\section*{Coherency strain and the miscibility gap of Ga$_x$In$_{1-x}$As on InP}

I want the free energy of a composition wave in a crystal whose lattice planes stay continuous, and from it the condition under which the alloy cannot unmix. The wave runs along $\langle100\rangle$ first; other directions follow in section 5.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item $x$ is the fraction of group-III sites occupied by Ga. All molar quantities refer to one mole of formula units, which has one mole of group-III sites.
\item The stress-free homogeneous alloy is a regular solution with random site occupation and an interaction parameter $\Omega>0$ that depends on neither $x$ nor $T$:
\begin{equation}
g(x)=\Omega x(1-x)+RT\left[x\ln x+(1-x)\ln(1-x)\right].
\end{equation}
Terms linear in $x$ are dropped, because they do not change when atoms are redistributed at fixed mean composition.
\item The composition is $x=x_0+\xi$, where $\xi$ varies along one direction $\mathbf n$ and has the average $\langle\xi\rangle=0$. The free energy depends on the local composition and strain, with no gradient term.
\item The stress-free lattice parameter is $a(x)=a(x_0)(1+\eta\xi)$, so $\eta=\Delta a/a$ is the relative change of lattice parameter per unit change of $x$.
\item The crystal is cubic, linearly elastic and mechanically stable. I treat $\eta$, the elastic constants $C_{ij}$ and the molar volume $V_m$ as independent of composition and temperature. External pressure is zero.
\end{itemize}

Two geometries are covered. In a layer on a thick (001) substrate, $\mathbf n$ is the layer normal and $x_0$ is the composition whose stress-free lattice parameter equals that of the substrate. In a bulk crystal, $x_0$ is the mean composition and $\mathbf n$ is free.

\subsection*{2. Strain energy of a wave along [001]}

I measure displacements $\mathbf u$ from the homogeneous crystal of composition $x_0$. Coherency makes $\mathbf u$ continuous, and for a plane wave it depends on the coordinate along $\mathbf n$ alone. With $\mathbf b$ the derivative of $\mathbf u$ along $\mathbf n$, the elastic strain relative to the local stress-free state is
\begin{equation}
\varepsilon_{ij}=\tfrac12(n_ib_j+n_jb_i)-\eta\xi\,\delta_{ij}.
\end{equation}
The energy per unit volume, written with tensor shear strains, is
\begin{equation}
\begin{aligned}
W={}&\tfrac12C_{11}(\varepsilon_{11}^2+\varepsilon_{22}^2+\varepsilon_{33}^2)
+C_{12}(\varepsilon_{11}\varepsilon_{22}+\varepsilon_{22}\varepsilon_{33}+\varepsilon_{33}\varepsilon_{11})\\
&+2C_{44}(\varepsilon_{12}^2+\varepsilon_{13}^2+\varepsilon_{23}^2).
\end{aligned}
\end{equation}

Any function $\mathbf b$ of the one coordinate can be integrated to a displacement, so I may minimise $W$ over $\mathbf b$ separately at each height. For $\mathbf n=[001]$,
\begin{equation}
\varepsilon_{11}=\varepsilon_{22}=-\eta\xi\equiv\varepsilon,\qquad \varepsilon_{12}=0,
\end{equation}
while $\varepsilon_{33}$, $\varepsilon_{13}$ and $\varepsilon_{23}$ are free. Since $C_{44}>0$, the two shears vanish at the minimum. What remains is
\begin{equation}
W=\tfrac12C_{11}(2\varepsilon^2+\varepsilon_{33}^2)+C_{12}(\varepsilon^2+2\varepsilon\varepsilon_{33}).
\end{equation}
Setting the derivative with respect to $\varepsilon_{33}$ to zero gives
\begin{equation}
C_{11}\varepsilon_{33}+2C_{12}\varepsilon=0,\qquad
\varepsilon_{33}=-\frac{2C_{12}}{C_{11}}\,\varepsilon .
\end{equation}
This is the condition of zero normal stress. It is a minimum because $C_{11}>0$. Substitution gives
\begin{equation}
W_{\min}=Y\eta^2\xi^2,\qquad
Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}} .
\end{equation}
Mechanical stability requires $C_{11}-C_{12}>0$ and $C_{11}+2C_{12}>0$, so $Y>0$.

In the bulk crystal I must also allow a homogeneous strain $\mathbf E$. After minimisation over $\mathbf b$, the energy density is a non-negative quadratic form in $\mathbf E$ and $\xi$. Its cross term is linear in $\xi$ and averages to zero, and its term in $\mathbf E$ alone is non-negative. Hence $\mathbf E=0$ gives the lowest mean energy, and the same $W_{\min}$ holds in both geometries.

\subsection*{3. The coherent alloy as a regular solution}

Per mole, the strain energy is
\begin{equation}
V_mW_{\min}=E_s(x-x_0)^2,\qquad E_s=\eta^2YV_m .
\end{equation}
The mean molar free energy of the modulated crystal is therefore $\langle g(x)+E_s(x-x_0)^2\rangle$. I expand the square as
\begin{equation}
E_s(x-x_0)^2=-E_sx(1-x)+E_s(1-2x_0)x+E_sx_0^2 .
\end{equation}
The average of the last two terms is fixed by $\langle x\rangle=x_0$. Up to this constant, the free energy to be minimised is $\langle f(x)\rangle$ with
\begin{equation}
f(x)=(\Omega-E_s)x(1-x)+RT\left[x\ln x+(1-x)\ln(1-x)\right].
\end{equation}
Coherency thus replaces $\Omega$ by $\Omega-E_s$ and leaves the mixing entropy as it was.

\subsection*{4. Spinodal, critical temperature and gap}

For a wave of small amplitude, $\xi=A\cos kz$, I have $\langle\xi\rangle=0$ and $\langle\xi^2\rangle=A^2/2$. To second order in $A$ the free energy changes by
\begin{equation}
\Delta G=\tfrac14A^2f''(x_0),\qquad
f''(x)=\frac{RT}{x(1-x)}-2(\Omega-E_s).
\end{equation}
The coherent spinodal is the locus $f''(x_0)=0$. If $E_s<\Omega$, it lies at
\begin{equation}
T_s(x_0)=\frac{2x_0(1-x_0)(\Omega-E_s)}{R}.
\end{equation}
Because $x_0(1-x_0)=\tfrac14-(x_0-\tfrac12)^2$, the highest spinodal temperature belongs to $x_0=\tfrac12$:
\begin{equation}
T_c=\frac{\Omega-E_s}{2R}=\frac{\Omega-\eta^2YV_m}{2R}.
\end{equation}
With $E_s=0$, the same steps give the critical temperature $\Omega/2R$ of the stress-free alloy. The strain lowers it by $\eta^2YV_m/2R$.

If $E_s\ge\Omega$, then $f''(x)>0$ for every $0<x<1$ and every $T>0$, and no coherent spinodal exists. The mismatch at which it disappears is
\begin{equation}
|\eta|_c=\sqrt{\frac{\Omega}{YV_m}} .
\end{equation}

The spinodal tests small waves. For large ones I use convexity. If $f''\ge0$ on the whole interval, Jensen's inequality gives
\begin{equation}
\langle f(x)\rangle\ge f(\langle x\rangle)=f(x_0)
\end{equation}
for every profile along $\mathbf n$ with mean $x_0$, so the homogeneous alloy has the lowest free energy and there is no coherent miscibility gap. This holds for $T\ge T_c$ when $E_s<\Omega$, and for all $T>0$ when $E_s\ge\Omega$. If $E_s<\Omega$ and $T<T_c$, then $f''(\tfrac12)<0$, and an alloy with $x_0=\tfrac12$ lowers its free energy by unmixing. The coherent gap therefore closes at the same $T_c$ as the coherent spinodal.

\subsection*{5. Other wave directions in the bulk crystal}

To exclude a spinodal in the bulk crystal I need the softest direction. Let $Y(\mathbf n)\eta^2\xi^2$ be the minimum of $W$ over $\mathbf b$ for a general $\mathbf n$. I compare $W$ with the energy $W_{\rm iso}$ of an isotropic solid that has the same bulk modulus $K=(C_{11}+2C_{12})/3$ and the shear modulus $C'=(C_{11}-C_{12})/2$:
\begin{equation}
W_{\rm iso}=\tfrac12K\Big(\sum_i\varepsilon_{ii}\Big)^2
+C'\Big[\sum_{ij}\varepsilon_{ij}^2-\tfrac13\Big(\sum_i\varepsilon_{ii}\Big)^2\Big].
\end{equation}
Collecting terms gives
\begin{equation}
W-W_{\rm iso}=2(C_{44}-C')(\varepsilon_{12}^2+\varepsilon_{13}^2+\varepsilon_{23}^2).
\end{equation}
Suppose $C_{44}\ge C'$. Then $W\ge W_{\rm iso}$ for every strain, and the minimum of $W$ over $\mathbf b$ is at least that of $W_{\rm iso}$. The latter does not depend on $\mathbf n$, since the isotropic energy and the stress-free strain $\eta\xi\delta_{ij}$ are both unchanged by rotation. For $\mathbf n=[001]$ the minimising strain has no shear components, so there the two minima coincide. Hence
\begin{equation}
Y(\mathbf n)\ge Y(\langle100\rangle)=Y\qquad\text{if}\quad C_{44}\ge\tfrac12(C_{11}-C_{12}).
\end{equation}
Under this condition, $T_c$ is the highest coherent critical temperature among plane waves of all directions, and $E_s\ge\Omega$ excludes a coherent spinodal for all of them.

\subsection*{6. Numerical illustration}

I take a model layer of the Ga$_x$In$_{1-x}$As type on (001) InP. All its material parameters are assumed round values: matched composition $x_0=0.47$, mismatch between the end members $|\eta|=0.07$, lattice parameter $a=0.59$ nm, $C_{11}=100$ GPa, $C_{12}=50$ GPa, $C_{44}=50$ GPa and $\Omega=12$ kJ/mol. The sign of $\eta$ is not needed, since $\eta$ enters squared. The temperature is set to $T=600$ K.

The zinc-blende cubic cell holds four formula units, so
\begin{equation}
V_m=\tfrac14N_Aa^3=30.9\ \mathrm{cm^3/mol},\qquad
Y=100\ \mathrm{GPa}.
\end{equation}
The strain term is
\begin{equation}
E_s=\eta^2YV_m=15.2\ \mathrm{kJ/mol},
\end{equation}
which exceeds $\Omega$. Equivalently, the assumed mismatch exceeds $|\eta|_c=0.0623$.

Without strain, the critical temperature of the model is $\Omega/2R=722$ K, and the spinodal at $x_0$ lies at 719 K, above the chosen $T$. The stress-free curvature is accordingly negative:
\begin{equation}
g''(x_0)=-3.97\ \mathrm{kJ/mol}.
\end{equation}
With coherency it becomes
\begin{equation}
f''(x_0)=g''(x_0)+2E_s=26.3\ \mathrm{kJ/mol},
\end{equation}
which is positive. The expression $(\Omega-E_s)/2R$ evaluates to −189 K. A negative value means that no positive temperature satisfies the spinodal condition. The model layer is therefore stable at every $T>0$ against coherent composition waves along its normal. Since the assumed $C_{44}$ exceeds $(C_{11}-C_{12})/2$, a bulk crystal with the same parameters is stable against coherent plane waves in every direction.

The curve of $(\Omega-E_s)/2R$ against the mismatch $|\eta|$ falls ever more steeply, from 722 K without mismatch to zero at $|\eta|_c=0.0623$. The other parameters are held at $\Omega=12$ kJ/mol, $Y=100$ GPa and $V_m=30.9$ cm$^3$/mol. Where the curve is positive it gives the coherent critical temperature $T_c$; the assumed mismatch lies in the negative part, where no coherent spinodal exists.

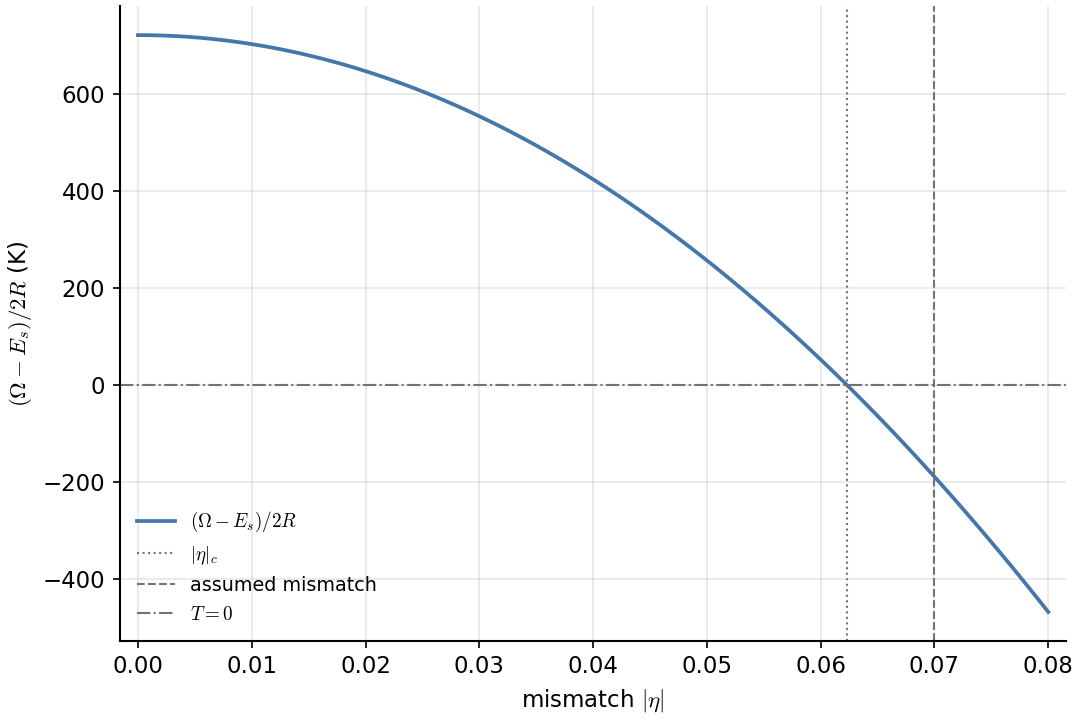

